# Silylene share of growth from disilane diluted in silane

Disilane in a hot zone can feed a silicon film in two ways. It can react at the surface itself, or it can split in the gas and send silylene, SiH$_2$, to the surface. The gas-phase step is reversible:

$$\mathrm{Si_2H_6}\;\underset{k_r}{\overset{k_1}{\rightleftharpoons}}\;\mathrm{SiH_4}+\mathrm{SiH_2}.$$

The reverse step is the insertion of silylene into silane. The task is to find the silylene flux to the wall and its share of the deposited silicon.

## Premises and notation

- The hot zone has volume $V$ and total surface area $S$, with $L=V/S$. Temperature and concentrations are uniform and steady.
- $D=[\mathrm{Si_2H_6}]$, $M=[\mathrm{SiH_4}]$ and $c=[\mathrm{SiH_2}]$ are number concentrations inside the hot zone, not at the inlet.
- $k_1$ has the unit 1/s and $k_r$ the unit cm³/s.
- Silylene is lost at all surfaces with the same coefficient $k_w$, in cm/s. The flux per area is $J=k_wc$, and each silylene lost there adds one silicon atom to the film.
- The reversible step above and the wall are the sole source and sinks of silylene in the balance. Outflow is left out here and tested below.
- When $L$, $D$ or $M$ is varied, the rate coefficients keep their values.

The result to be derived is

$$\boxed{J=\frac{L\,k_1D}{1+k_rML/k_w}}$$

## Derivation 1: balance of the silylene inventory

The hot zone holds $Vc$ silylene molecules. Dissociation adds $Vk_1D$ per unit time, insertion removes $Vk_rMc$, and the wall removes $Sk_wc$. Hence

$$\frac{d(Vc)}{dt}=Vk_1D-Vk_rMc-Sk_wc .$$

In the steady state the left side is zero. Division by $V$ gives

$$k_1D=\left(k_rM+\frac{k_w}{L}\right)c,
\qquad
c=\frac{k_1D}{k_rM+k_w/L}.$$

The wall flux is $J=k_wc$. Multiplying numerator and denominator by $L/k_w$ gives

$$J=\frac{k_wk_1D}{k_rM+k_w/L}=\frac{L\,k_1D}{1+k_rML/k_w}.$$

## Derivation 2: the fate of single molecules

This route follows one silylene molecule from its birth and needs no equation for $c$.

**Rates of the two fates.** Per unit time, the molecule inserts into silane with probability $a=k_rM$. In a well-mixed volume a single molecule represents a mean concentration $1/V$, so its rate of loss to the wall is

$$b=k_wS\,\frac1V=\frac{k_w}{L}.$$

**Survival.** Let $P(t)$ be the probability that the molecule is still free at age $t$. In the next interval $dt$ it is lost with probability $(a+b)\,dt$, so $dP/dt=-(a+b)P$. With $P(0)=1$,

$$P(t)=e^{-(a+b)t}.$$

**Capture by the wall.** The probability of capture between ages $t$ and $t+dt$ is $bP(t)\,dt$. Over all ages, the probability of ending at the wall is

$$\eta=\int_0^\infty b\,e^{-(a+b)t}\,dt=\frac{b}{a+b}=\frac{1}{1+k_rML/k_w}.$$

**Sum over births.** Silylene is born at the constant rate $Vk_1D$. The molecules that reach the wall now were born at all earlier times, and those of age $t$ contribute $Vk_1D\,b\,e^{-(a+b)t}\,dt$ to the arrival rate. The sum is $Vk_1D\,\eta$. Division by $S$ gives

$$J=L\,k_1D\,\eta=\frac{L\,k_1D}{1+k_rML/k_w}.$$

Insertion re-forms disilane, which can split again. These repeated births are already counted, because $D$ is the actual concentration and includes the re-formed molecules.

## From flux to share of growth

Let disilane and silane also react directly at the surface, with coefficients $k_d$ and $k_m$ in cm/s. Each reacting disilane leaves two silicon atoms and each reacting silane leaves one. The direct silicon flux is

$$J_{\rm dir}=2k_dD+k_mM.$$

The silylene share of the deposited silicon is

$$\phi=\frac{J}{J+J_{\rm dir}}
=\frac{1}{1+\left(2k_d+k_m\dfrac MD\right)\left(\dfrac{1}{k_1L}+\dfrac{k_rM}{k_1k_w}\right)}.$$

Two trends follow.

**More silane lowers the share.** At fixed $D$ and $L$, both brackets in the denominator grow with $M$. For the flux alone,

$$\frac{\partial\ln J}{\partial\ln M}=-(1-\eta).$$

Quenching is therefore weak while most silylene reaches the wall ($\eta$ near 1). It approaches inverse proportionality to $M$ when most silylene inserts ($\eta$ near 0).

**Less volume per surface lowers the share.** At fixed $D$ and $M$, the term $1/(k_1L)$ grows as $L$ shrinks. For the flux,

$$\frac{\partial\ln J}{\partial\ln L}=\eta .$$

The wall probability $\eta$ moves the other way: it rises as $L$ shrinks. A smaller volume per surface thus gives each silylene a better chance to reach the wall, but it produces fewer silylene molecules per area, and the second effect is the stronger one because $0<\eta<1$.

For large $L$ the flux approaches a ceiling,

$$J_\infty=\frac{k_wk_1D}{k_rM},$$

at which $c$ has its gas-phase equilibrium value $k_1D/(k_rM)$. Half the ceiling is reached at $L_{1/2}=k_w/(k_rM)$.

## A worked model at 520 °C

Take a hot zone at 520 °C and 7 Pa that contains disilane with mole fraction 0.1 and silane as the rest. The ideal-gas law $n=p/(k_BT)$ gives $D$ = 6.39 × 10¹³ cm⁻³ and $M$ = 5.75 × 10¹⁴ cm⁻³. The volume per surface is $L$ = 0.5 cm. Between two wide parallel plates this is half the gap.

The kinetic coefficients are assumed values, so the numbers below belong to the model:

| Coefficient | Assumed value |
|---|---|
| $k_1$ | 0.5 1/s |
| $k_r$ | 5 × 10⁻¹² cm³/s |
| $k_w$ | 1000 cm/s |
| $k_d$ | 0.1 cm/s |
| $k_m$ | 0.005 cm/s |

The steps are:

1. The insertion rate is $a=k_rM$ = 2880 1/s, and the wall rate is $b=k_w/L$ = 2000 1/s.
2. The wall probability is $\eta$ = 0.410.
3. Without insertion the flux would be $Lk_1D$ = 1.60 × 10¹³ cm⁻² s⁻¹. With insertion it is $J$ = 6.55 × 10¹² cm⁻² s⁻¹.
4. The direct flux is $J_{\rm dir}$ = 1.57 × 10¹³ cm⁻² s⁻¹, so the silylene share is $\phi$ = 0.295.

Changing $L$ at the same gas composition shows the opposite trends of $\eta$ and $\phi$:

| $L$ (cm) | $\eta$ | $J$ (cm⁻² s⁻¹) | $\phi$ |
|---|---|---|---|
| 0.25 | 0.582 | 4.65 × 10¹² | 0.229 |
| 0.5 | 0.410 | 6.55 × 10¹² | 0.295 |
| 1 | 0.258 | 8.24 × 10¹² | 0.345 |

The half-ceiling length is $L_{1/2}$ = 0.348 cm, and the share for large $L$ tends to 0.415.

The plot below shows $\eta$ and $\phi$ against $L$ for the model at 520 °C and 7 Pa, with the disilane mole fraction held at 0.1 and the rate coefficients at their values in the table. As $L$ grows, the wall probability falls steadily, through one half at $L_{1/2}$, while the silylene share rises and levels off towards its limit.

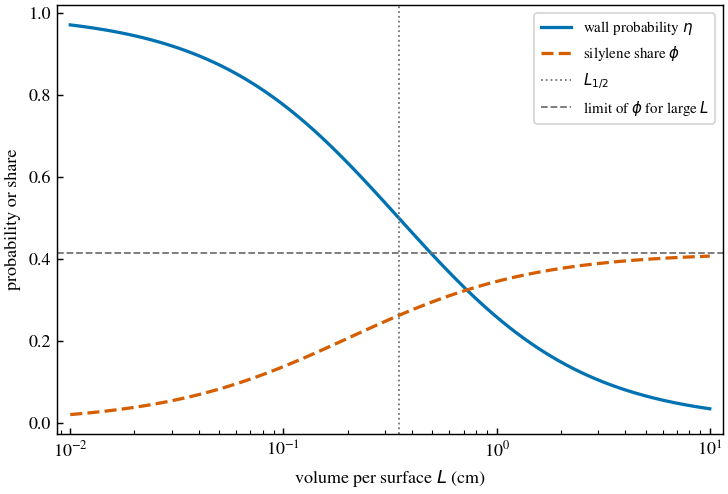

If the silane concentration is doubled at fixed disilane concentration and $L$ = 0.5 cm, the silylene flux falls to 0.629 of its former value. The share falls to 0.182, since the direct silane flux also doubles.

## What each route assumes

**Both routes** assume the premises listed at the start: a well-mixed zone, constant $D$ and $M$, loss rates proportional to the amount of silylene, and no other silylene reactions. Insertion into disilane, silylene formation from silane and reaction with hydrogen are thus excluded.

**Derivation 1** assumes a steady inventory, $dc/dt=0$. It uses total rates and needs no statement about the ages or histories of single molecules.

**Derivation 2** assumes that the chance of each fate per unit time does not depend on the molecule's age, and that births have gone on at a constant rate for much longer than $1/(a+b)$. It does not set $dc/dt=0$. If births start at time zero, the age integral ends at $t$ and gives

$$J(t)=J\left[1-e^{-(a+b)t}\right].$$

In the model the time constant $1/(a+b)$ is 0.205 ms.

### Testing the omitted outflow

In a well-mixed zone with gas residence time $\tau$, outflow adds a loss rate $1/\tau$. It enters the balance of derivation 1 and the survival law of derivation 2 in the same way, and changes the flux by the factor

$$\frac{a+b}{a+b+1/\tau}.$$

For an assumed $\tau$ = 0.1 s this factor is 0.9980.

### Testing the well-mixed premise

Let silylene diffuse with diffusivity $\mathcal D$ between wide parallel plates at $z=\pm L$, while $D$ and $M$ stay uniform. The steady profile obeys

$$\mathcal D\,c''-ac+k_1D=0,\qquad -\mathcal D\,c'(L)=k_wc(L)=J_{\rm slot}.$$

With $\lambda=\sqrt{\mathcal D/a}$, the solution symmetric about $z=0$ that has wall flux $J_{\rm slot}$ is

$$c(z)=\frac{k_1D}{a}-\frac{J_{\rm slot}\lambda}{\mathcal D}\,\frac{\cosh(z/\lambda)}{\sinh(L/\lambda)}.$$

Setting $k_wc(L)=J_{\rm slot}$ and writing $q=L/\lambda$ gives

$$J_{\rm slot}=\frac{k_1D/a}{\dfrac1{k_w}+\dfrac{q\coth q}{aL}}.$$

As $q\to0$, $q\coth q\to1$ and the boxed result returns. For $q>0$, $q\coth q>1$, so finite diffusion lowers the flux. With an assumed $\mathcal D$ = 10⁴ cm²/s and $L$ = 0.5 cm, the model has $q$ = 0.268 and $J_{\rm slot}/J$ = 0.990. A sufficient condition for the well-mixed result is therefore $L\ll\sqrt{\mathcal D/(k_rM)}$, which makes $q$ small.